\section*{Question}

A model of an InGaAs/InAlAs well holds independent electrons of charge $-e$ ($e>0$) at zero temperature, with
\begin{equation}
H=\frac{\hbar^2k^2}{2m}+\mathbf b\cdot\boldsymbol\sigma ,\qquad \mathbf b=\alpha\,(k_y,-k_x,0).
\end{equation}
The assumed parameters are $\alpha=10^{-11}$ eV\,m, $m=0.05\,m_e$ and the sheet density $n=10^{12}$ cm$^{-2}$; all numbers below belong to this model. A weak field $\mathcal E$ along $x$ drives a spin current density $J$, the expectation per unit area of $\hat\jmath=\frac{\hbar}{4}\{\sigma_z,v_y\}=\hbar^2k_y\sigma_z/2m$. Define $\sigma_{\rm sH}=\sigma^z_{yx}=J/\mathcal E$; a quarter turn about $z$ gives $\sigma^z_{xy}=-\sigma_{\rm sH}$.

Find $\sigma_{\rm sH}$ for the clean gas. Then predict the sign and size of the effect of each change, first by reasoning and then by calculation.
\begin{enumerate}
\item[(a)] In the clean gas, $\alpha$ is doubled or reversed.
\item[(b)] In the clean gas, the density is lowered to $5 \times 10^{8}$ cm$^{-2}$.
\item[(c)] Spin-independent, short-range impurities are added to the original gas, with an assumed scattering time $\tau=0.5$ ps.
\item[(d)] In case (c), the field oscillates at $\omega/2\pi=10$ GHz.
\item[(e)] In case (d), $\tau$ is raised to an assumed $50$ ps.
\item[(f)] In case (c), the collisions also relax the spin, with an assumed time $\tau_s=5$ ps at unchanged $\tau$.
\end{enumerate}

\section*{Solution}

\subsection*{The clean gas}

Take $\alpha>0$ and set $k_R=m\alpha/\hbar^2$. The subbands $\lambda=\pm1$ have energies $\hbar^2k^2/2m+\lambda\alpha k$, occupations $f_\lambda$ and spin directions $\mathbf s=\langle\boldsymbol\sigma\rangle=\lambda\hat{\mathbf b}$. The field changes the wave vector by $\hbar\dot k_x=-e\mathcal E$, and the spin obeys $\dot{\mathbf s}=(2/\hbar)\,\mathbf b\times\mathbf s$. To follow the turning $\hat{\mathbf b}$, it tilts out of the plane. To first order in $\mathcal E$,
\begin{equation}
\delta s_z=-\frac{\lambda\hbar}{2\alpha k}\Big(\hat{\mathbf b}\times\frac{d\hat{\mathbf b}}{dt}\Big)_z=-\frac{\lambda e\mathcal E k_y}{2\alpha k^3}.
\label{tilt}
\end{equation}
The sum of these independent responses is the bare bubble:
\begin{equation}
\sigma_{\rm sH}=\sum_\lambda\int\!\frac{d^2k}{(2\pi)^2}\,f_\lambda\,\frac{\hbar^2k_y}{2m}\frac{\delta s_z}{\mathcal E}
=\frac{e}{16\pi k_R}\int_0^\infty\!(f_--f_+)\,dk=\frac{e}{8\pi}\frac{\Delta k}{2k_R}.
\label{ring}
\end{equation}
Here $\Delta k$ is the width of the ring in which the lower subband is filled and the upper one empty. Let $q=(k_R^2+2m\varepsilon_F/\hbar^2)^{1/2}$. For Fermi energy $\varepsilon_F>0$ both subbands are occupied, with radii $q\pm k_R$. Then $\Delta k=2k_R$ and
\begin{equation}
\sigma_{\rm sH}=\sigma_0\equiv\frac{e}{8\pi}=6.37 \times 10^{-21}\ \mathrm C ,
\end{equation}
independent of $\alpha$, $m$ and $n$. Since $n=(q^2+k_R^2)/2\pi$, the condition $\varepsilon_F>0$ reads $n>n_*=k_R^2/\pi$.

\subsection*{The spin identity}

Any scalar potential, of impurities or of the applied field, commutes with $\sigma_y$. The commutator $(i/\hbar)[H,\hbar\sigma_y/2]=-2k_R\hat\jmath$ therefore gives, for the density $S$ of the spin component $\hbar\sigma_y/2$,
\begin{equation}
\frac{dS}{dt}=-2k_RJ .
\label{identity}
\end{equation}
The constant current of the clean gas thus goes with an in-plane spin density that grows linearly in time.

\subsection*{Collisions}

Set $k_F=\sqrt{2\pi n}$, $v_F=\hbar k_F/m$, $N_0=m/2\pi\hbar^2$ and $\Omega=2\alpha k_F/\hbar$. We work to leading order in $k_R/k_F$, $\hbar/\varepsilon_F\tau$ and $\hbar\omega/\varepsilon_F$, with time dependence $e^{-i\omega t}$. In case (c), $k_R/k_F=0.0262$, $\hbar/\varepsilon_F\tau=0.0275$ and $\Omega\tau=3.81$.

The collision model is the following. Scattering removes the deviation from equilibrium at the rate $1/\tau$ and returns its average over states of equal energy, with the spin part multiplied by $\eta$. The return term is the kinetic form of the ladder correction. Thus $\eta=0$ gives the bubble with lifetime broadening, $\eta=1$ gives the ladder sum for spin-independent impurities, and $\eta=1-\tau/\tau_s$ defines case (f). Abbreviate
\begin{equation}
\gamma=\frac1\tau-i\omega,\qquad r=\frac{1-\eta}{\tau}-i\omega .
\end{equation}

Write the density matrix as $\rho_0(\mathbf k-k_d\hat{\mathbf x})+\mathbf h\cdot\boldsymbol\sigma$, where $\rho_0=f_0(H)$ and $f_0$ is the Fermi function. The shift is a total $k_x$ derivative at each energy, so it has no return term, and it balances the field if $\gamma k_d=-e\mathcal E/\hbar$. The shifted state carries neither $S$ nor $J$. Its spin part, $\mathbf b f_0'$ to first order in $\alpha$, precesses about the extra field $\mathbf b(k_d\hat{\mathbf x})=-\alpha k_d\hat{\mathbf y}$, and this torque drives $\mathbf h$.

Integrate over the kinetic energy $\varepsilon$ at fixed direction $\theta$ of $\mathbf k$, using $\int f_0'\,d\varepsilon=-1$. The function $\mathbf w(\theta)=\hbar N_0\int\mathbf h\,d\varepsilon$ obeys
\begin{equation}
\gamma\mathbf w=\boldsymbol\Omega\times(\mathbf w-S_d\hat{\mathbf y})+\frac{\eta}{\tau}\langle\mathbf w\rangle ,\qquad
S_d=\hbar N_0\alpha k_d=-\frac{N_0\alpha e\mathcal E}{\gamma},
\end{equation}
where $\boldsymbol\Omega=\Omega(\sin\theta,-\cos\theta,0)$ and the brackets now average over $\theta$. The observables are $S=\langle w_y\rangle$ and $J=v_F\langle w_z\sin\theta\rangle$. The form $\mathbf w=(B\sin2\theta,\;S-B\cos2\theta,\;Z\sin\theta)$ solves the equation if
\begin{equation}
rS=-\tfrac12\Omega Z,\qquad \gamma B=-\tfrac12\Omega Z,\qquad \gamma Z=\Omega\,(S+B-S_d).
\label{moments}
\end{equation}
Because $J=v_FZ/2$ and $\Omega/v_F=2k_R$, the first relation is $rS=-2k_RJ$, which for $\eta=1$ is Eq.~(\ref{identity}). Eliminating $S$ and $B$ and using $v_FN_0\alpha=\Omega/4\pi$ gives
\begin{equation}
\frac{\sigma_{\rm sH}}{\sigma_0}=\left[\frac12+\frac{\gamma}{2r}+\frac{\gamma^2}{\Omega^2}\right]^{-1}.
\label{main}
\end{equation}

\subsection*{(a) Doubling or reversing $\alpha$}

\emph{Reasoning.} Doubling $\alpha$ halves each tilt in Eq.~(\ref{tilt}) and doubles the width of the ring, so there is no change. Reversing $\alpha$ is the transformation $H\to\sigma_zH\sigma_z$, which leaves $\hat\jmath$ unaltered, so the sign also stays.

\emph{Calculation.} The threshold $n_*$ rises from $1.37 \times 10^{9}$ to $5.48 \times 10^{9}$ cm$^{-2}$ and remains below $n$. Both $\Delta k$ and $2k_R$ go from $0.0131$ to $0.0262$ nm$^{-1}$, and Eq.~(\ref{ring}) still gives $\sigma_0$.

\subsection*{(b) Lowering the density}

\emph{Reasoning.} Nothing changes until the upper subband empties at $n_*$. Below that density the electrons fill a ring of fixed mean radius $k_R$, whose width is proportional to $n$. The conductivity stays positive and falls linearly.

\emph{Calculation.} The radii are $k_R\pm q$, so $\Delta k=2q$ and $n=k_Rq/\pi$. Equation~(\ref{ring}) gives
\begin{equation}
\sigma_{\rm sH}=\sigma_0\,\frac{n}{n_*}=0.365\,\sigma_0 ,
\end{equation}
a decrease of $63.5$ percent.

\subsection*{(c) Adding impurities}

\emph{Reasoning.} Collisions stop the growth of the drift and of $S$. In a steady state $dS/dt=0$, and Eq.~(\ref{identity}) forces $J=0$ for any $\alpha\neq0$. The whole of $\sigma_0$ is lost.

\emph{Calculation.} The bubble alone has $r=\gamma=1/\tau$, so that
\begin{equation}
\sigma_{\rm bubble}=\sigma_0\,\frac{\Omega^2\tau^2}{1+\Omega^2\tau^2}=0.935\,\sigma_0 .
\end{equation}
With the ladder, $r=0$, and Eqs.~(\ref{moments}) give $Z=B=0$ and the finite spin density $S=S_d=-N_0\alpha e\tau\mathcal E$. Hence $\sigma_{\rm sH}=0$ for every finite $\tau$: the vertex correction is $-0.935\,\sigma_0$ and cancels the bubble.

\subsection*{(d) An oscillating field}

\emph{Reasoning.} Here $\omega\tau=0.0314$ is small and $\Omega\tau>1$, so $S$ should stay near its static value. Inserting that value in $J=-rS/2k_R$ gives
\begin{equation}
\sigma_{\rm sH}\approx2r\tau\,\sigma_0 .
\label{estimate}
\end{equation}
With $r=-i\omega$ the prediction is $-0.0628\,i\,\sigma_0$. A spin current reappears, proportional to $d\mathcal E/dt$ and leading the field by a quarter period.

\emph{Calculation.} Equation~(\ref{main}) gives $\sigma_{\rm sH}=(0.00420-0.0626\,i)\,\sigma_0$. Its magnitude agrees with the prediction to better than one percent.

\subsection*{(e) Weaker scattering at the same frequency}

\emph{Reasoning.} Now $\omega\tau=3.14$, so the field reverses before collisions can saturate $S$. Since $\omega/\Omega=0.00825$ is small, the spins still follow $\hat{\mathbf b}$ as in the clean gas. The response should rise to nearly $+\sigma_0$ and come nearly into phase with the field.

\emph{Calculation.} Equation~(\ref{main}) gives $\sigma_{\rm sH}=(0.975-0.155\,i)\,\sigma_0$. For $\tau\to\infty$ at fixed $\omega$ it becomes $\sigma_0\Omega^2/(\Omega^2-\omega^2)$, which tends to $\sigma_0$ as $\omega\to0$. Taking $\omega\to0$ first gives zero, so the two limits do not commute.

Raising $\tau$ from 0.5 ps in case (d) to 50 ps in case (e) restores the spin current, as the plot of Eq.~(\ref{main}) for $\eta=1$ shows at fixed $\omega/2\pi=10$ GHz and the original $\alpha$, $m$ and $n$. The real part of $\sigma_{\rm sH}$ climbs from nearly zero to $\sigma_0$, while minus the imaginary part peaks at about $\sigma_0/2$ where $2\omega\tau\approx1$, or $\tau\approx8.0$ ps. The bubble alone ($\eta=0$) misses this crossover, since its real part is close to $\sigma_0$ as soon as $\Omega\tau\gg1$.

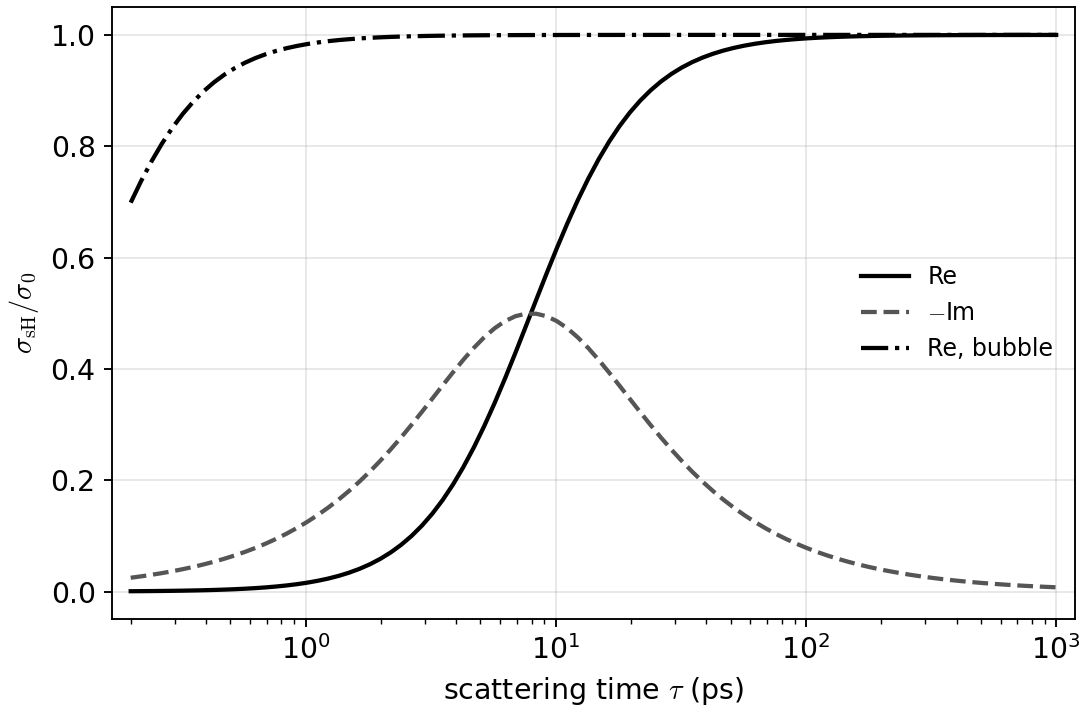

\subsection*{(f) Spin relaxation in the collisions}

\emph{Reasoning.} Equation~(\ref{identity}) acquires the loss term $-S/\tau_s$, and a steady state requires $J=-S/(2k_R\tau_s)$. Since $S/\mathcal E$ is negative, a positive dc conductivity returns. Equation~(\ref{estimate}) with $r=1/\tau_s$ predicts $0.200\,\sigma_0$. The result should lie somewhat lower, because the loss also reduces $|S|$.

\emph{Calculation.} With $\gamma=1/\tau$ and $r=1/\tau_s$, Eq.~(\ref{main}) gives
\begin{equation}
\sigma_{\rm sH}=\sigma_0\left[\frac12+\frac{\tau_s}{2\tau}+\frac{1}{\Omega^2\tau^2}\right]^{-1}=0.180\,\sigma_0 .
\end{equation}
The spin density falls to $0.898$ of its value in (c), which is the factor between the calculation and the prediction.